## Site density, rate constant and free fraction from the uptake of a two-site Si precursor

A pulse of a Si precursor adds dopant to a growing film, and the amount added is lowered by blocking part of the surface sites beforehand. The problem is to infer three parameters from readings of the Si uptake, together with their uncertainties: the density of sites, the adsorption rate constant, and the fraction of sites that the blocker leaves free.

### Model and data

The surface is modelled as a set of independent, infinitely long rows with $n_s$ sites per unit area. A precursor molecule binds to two adjacent free sites of one row and deposits one Si atom. At the fixed pressure and temperature of the pulse, each free pair reacts at the rate $k$, whatever the state of its neighbours. Adsorbed molecules neither move nor desorb.

Before the pulse, a Si-free blocker occupies single sites at random, leaving each site free with probability $p$, independently of the others. The blocker stays in place and changes neither $n_s$ nor $k$. An unblocked row has $p=1$.

The following readings were made up for this exercise. Each refers to a fresh surface, and both preblocked surfaces have the same $p$. The short pulse lasts $t_0$ = 0.5 s, a time taken to be free of error.

| Reading | Rows | Exposure | Si uptake (atoms/nm²) |
|---|---|---|---|
| $N_1$ | unblocked | to saturation | 2.08 |
| $N_2$ | unblocked | short pulse | 1.16 |
| $N_3$ | preblocked | to saturation | 0.42 |
| $N_4$ | preblocked | short pulse | 0.18 |

Each reading has an independent error of standard deviation $\sigma$ = 0.01 nm⁻². All four also share a calibration factor with a relative standard deviation $s_0$ = 4 %. The first three readings will fix the parameters, and the fourth will test the premise of random blocking.

### The uptake law

Let $\tau=kt$, and let $P_m(\tau)$ be the probability that $m$ given consecutive sites are all free, regardless of the sites beyond them. Such a string is destroyed by adsorption on one of its $m-1$ internal pairs. It is also destroyed by adsorption on either of the two pairs that straddle its ends, which requires $m+1$ consecutive free sites. Hence

$$
\frac{dP_m}{d\tau}=-(m-1)P_m-2P_{m+1},\qquad P_m(0)=p^m . \tag{1}
$$

The substitution $P_m=p^m e^{-(m-1)\tau}\varphi(\tau)$ reduces every equation of this hierarchy to $d\varphi/d\tau=-2pe^{-\tau}\varphi$ with $\varphi(0)=1$. Integration gives $\varphi=e^{-2pu}$, where $u=1-e^{-\tau}$.

Each molecule removes two free sites, so the number of molecules per site is $\theta=(p-P_1)/2$, or

$$
\theta(p,\tau)=\frac p2\left(1-e^{-2pu}\right). \tag{2}
$$

The uptake per unit area is $N=n_s\theta$. At saturation $u=1$, and $\theta$ becomes

$$
f(p)=\frac p2\left(1-e^{-2p}\right)=p^2-p^3+O(p^4). \tag{3}
$$

The leading term $p^2$ is the probability that a given pair is initially free. An unblocked row saturates at $f(1)$ = 0.432 molecules per site, with a fraction $e^{-2}$ = 0.135 of its sites stranded as isolated vacancies.

### Inversion

The saturated unblocked row gives the site density:

$$
n_s=\frac{N_1}{f(1)}=\frac{2N_1}{1-e^{-2}} . \tag{4}
$$

The result is $n_s$ = 4.81 nm⁻².

The ratio $N_2/N_1$ does not contain $n_s$. By Eqs. (2) and (3) it equals $(1-e^{-2u_0})/(1-e^{-2})$, where $u_0=1-e^{-\tau_0}$ and $\tau_0=kt_0$. Solving in two steps,

$$
u_0=-\frac12\ln\left[1-\frac{N_2}{N_1}\left(1-e^{-2}\right)\right],\qquad
k=-\frac{\ln(1-u_0)}{t_0}. \tag{5}
$$

The data give $u_0$ = 0.329, $\tau_0$ = 0.399 and $k$ = 0.798 s⁻¹.

The ratio of the two saturated readings contains neither $n_s$ nor $k$:

$$
\frac{N_3}{N_1}=\frac{f(p)}{f(1)}=p\,\frac{1-e^{-2p}}{1-e^{-2}} . \tag{6}
$$

The right side rises strictly from 0 to 1 as $p$ goes from 0 to 1, so there is one root. For $N_3/N_1$ = 0.202 it is $p$ = 0.348.

For $0<p<1$ the right side of Eq. (6) is smaller than $p$, so the dopant is diluted more strongly than the free sites. Here the blocker reduces the free sites by a factor of 2.87 and the saturated Si uptake by a factor of 4.95. Because $1-e^{-2p}<2p$, we also have $f(p)<p^2$. Inverting the small-$p$ law would therefore underestimate the free fraction, giving $\sqrt{N_3/n_s}$ = 0.295.

### Propagation of errors

Errors are carried to first order. Write $\delta\ln N_i=\eta+\epsilon_i$, where $\eta$ is the common calibration error and $\epsilon_i$ the individual relative error. These variables are independent, with zero mean and standard deviations $s_0$ and $s_i=\sigma/N_i$.

Define $b(x)=x/(e^x-1)$, which is the logarithmic derivative $d\ln(1-e^{-x})/d\ln x$. Applying the chain rule to Eq. (2) gives the two sensitivities

$$
G(p,\tau)=\frac{\partial\ln\theta}{\partial\ln p}=1+b(2pu),\qquad
H(p,\tau)=\frac{\partial\ln\theta}{\partial\ln\tau}=b(2pu)\,b(\tau). \tag{7}
$$

For $x>0$ we have $e^x-1>x$ and thus $0<b<1$. It follows that $1<G<2$ and, at finite $\tau$, $0<H<1$.

Reading $N_2$ has the sensitivity $H_2=H(1,\tau_0)$ = 0.575, and reading $N_3$ has $G_3=G(p,\infty)$ = 1.69. Differentiating the logarithms of $N_1$, $N_2/N_1$ and $N_3/N_1$ yields

$$
\delta\ln n_s=\eta+\epsilon_1,\qquad
\delta\ln k=\frac{\epsilon_2-\epsilon_1}{H_2},\qquad
\delta\ln p=\frac{\epsilon_3-\epsilon_1}{G_3}. \tag{8}
$$

The calibration error passes fully into $n_s$ and cancels from $k$ and $p$. The relative error of an uptake ratio is amplified in $k$, since $H_2<1$, and reduced in $p$, since $G_3>1$. Adding the variances gives

$$
\frac{\sigma_{n_s}}{n_s}=\sqrt{s_0^2+s_1^2},\qquad
\frac{\sigma_k}{k}=\frac{\sqrt{s_1^2+s_2^2}}{H_2},\qquad
\frac{\sigma_p}{p}=\frac{\sqrt{s_1^2+s_3^2}}{G_3}. \tag{9}
$$

| Model parameter | Value | Standard deviation | Relative (%) |
|---|---|---|---|
| $n_s$ (nm⁻²) | 4.81 | 0.19 | 4.0 |
| $k$ (s⁻¹) | 0.798 | 0.014 | 1.7 |
| $p$ | 0.348 | 0.005 | 1.4 |

The calibration supplies most of the variance of $n_s$, and the error of $N_3$ supplies most of the variance of $p$. The errors of $k$ and $p$ share the term $\epsilon_1$, which gives them the correlation coefficient

$$
\rho=\frac{s_1^2}{\sqrt{(s_1^2+s_2^2)(s_1^2+s_3^2)}} ,
$$

equal to 0.096 for these data.

The uncertainty of $k$ depends on the length of the short pulse. At fixed $\sigma$, substituting $s_2=s_1f(1)/\theta(1,\tau_0)$ into Eq. (9) gives

$$
\frac{\sigma_k}{k}=\frac{s_1}{H(1,\tau_0)}\sqrt{1+\frac{f(1)^2}{\theta(1,\tau_0)^2}} . \tag{10}
$$

This diverges as $\tau_0\to0$, where the signal vanishes, and as $\tau_0\to\infty$, where $H$ vanishes. Numerical minimisation puts the best pulse at $\tau_0$ = 0.36, or 0.46 s. The pulse used gives an uncertainty 1.003 times the minimum.

### Testing the premise of random blocking

The inferred parameters predict the fourth reading to be $\hat N_4=n_s\theta(p,\tau_0)$ = 0.171 nm⁻². By Eqs. (7) and (8), the error of this prediction is

$$
\delta\ln\hat N_4=\eta+(1-w_2-w_3)\epsilon_1+w_2\epsilon_2+w_3\epsilon_3 ,
$$

with $w_2=H(p,\tau_0)/H_2$ = 1.26 and $w_3=G(p,\tau_0)/G_3$ = 1.12. If the model holds, $\eta$ cancels to first order from the residual $\Delta=N_4-\hat N_4$, whose variance is

$$
\sigma_\Delta^2=\sigma^2+\hat N_4^2\left[(1-w_2-w_3)^2s_1^2+w_2^2s_2^2+w_3^2s_3^2\right]. \tag{11}
$$

The data give $\Delta$ = 0.009 nm⁻² and $\sigma_\Delta$ = 0.011 nm⁻².

Suppose instead that the blocker gathers in patches and leaves a fraction $q$ of the sites free in long stretches. In the limit of infinitely long stretches, the initial condition becomes $P_m(0)=q$ for every $m$. The hierarchy in Eq. (1) is linear, so the uptake is then $n_s\,q\,\theta(1,\tau)$. With $q=N_3/N_1$ this model reproduces the first three readings as well, and those readings cannot distinguish the two arrangements.

For the fourth reading, the patch model predicts $\hat N_4'=N_2N_3/N_1$ = 0.234 nm⁻². Its residual is -0.054 nm⁻², and the variance $\sigma^2+\hat N_4'^{\,2}(s_1^2+s_2^2+s_3^2)$ of that residual corresponds to a standard deviation of 0.012 nm⁻². The fourth reading thus lies more than four standard deviations below the prediction for patches, and within one standard deviation of the prediction for random blocking with $p$ = 0.348 ± 0.005.

The plot below shows the uptake against the pulse length on logarithmic axes for unblocked rows, for random blocking with $p$ = 0.348 and for patches with $q$ = 0.202, all at $n_s$ = 4.81 nm⁻² and $k$ = 0.798 s⁻¹. Both preblocked curves saturate at $N_3$, but the patch curve runs parallel to the unblocked one, whereas the randomly blocked surface fills more slowly. The short pulse at $t_0$ = 0.5 s therefore separates the two arrangements, and $N_4$ lies close to the curve for random blocking.

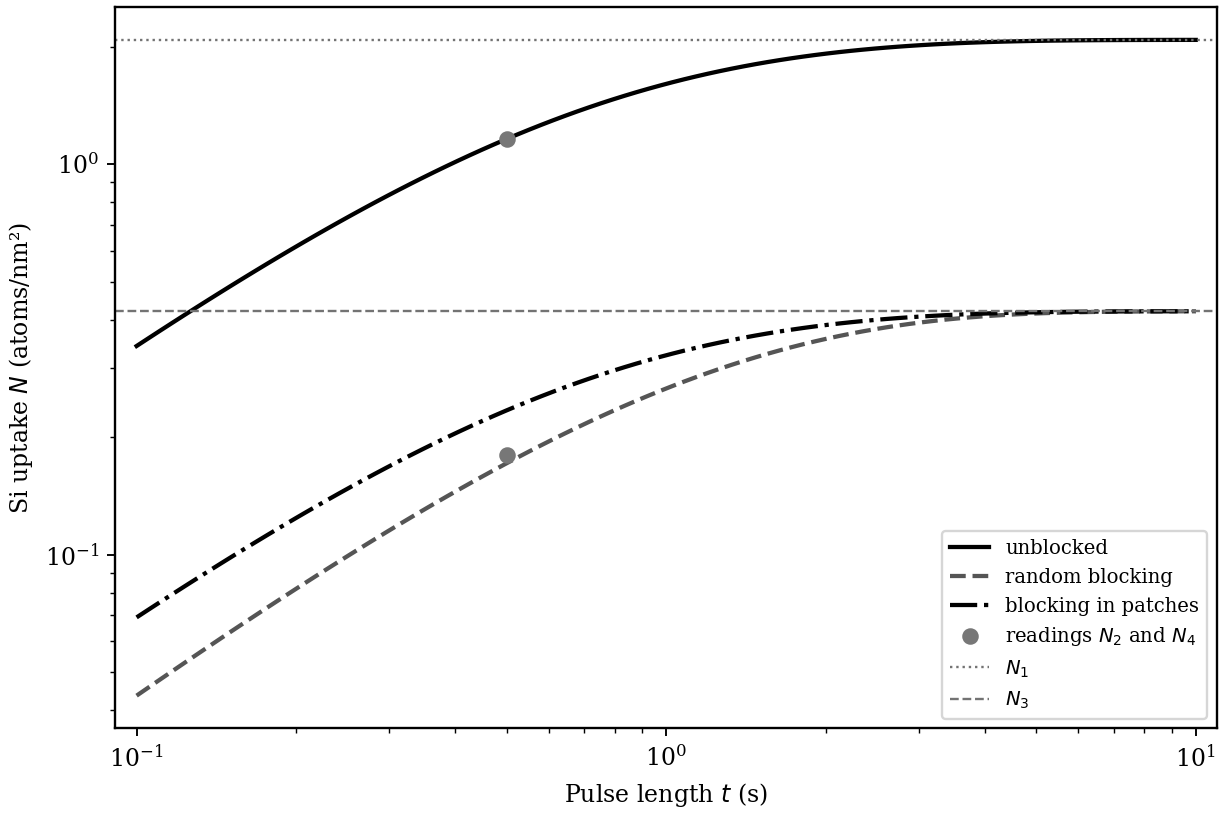

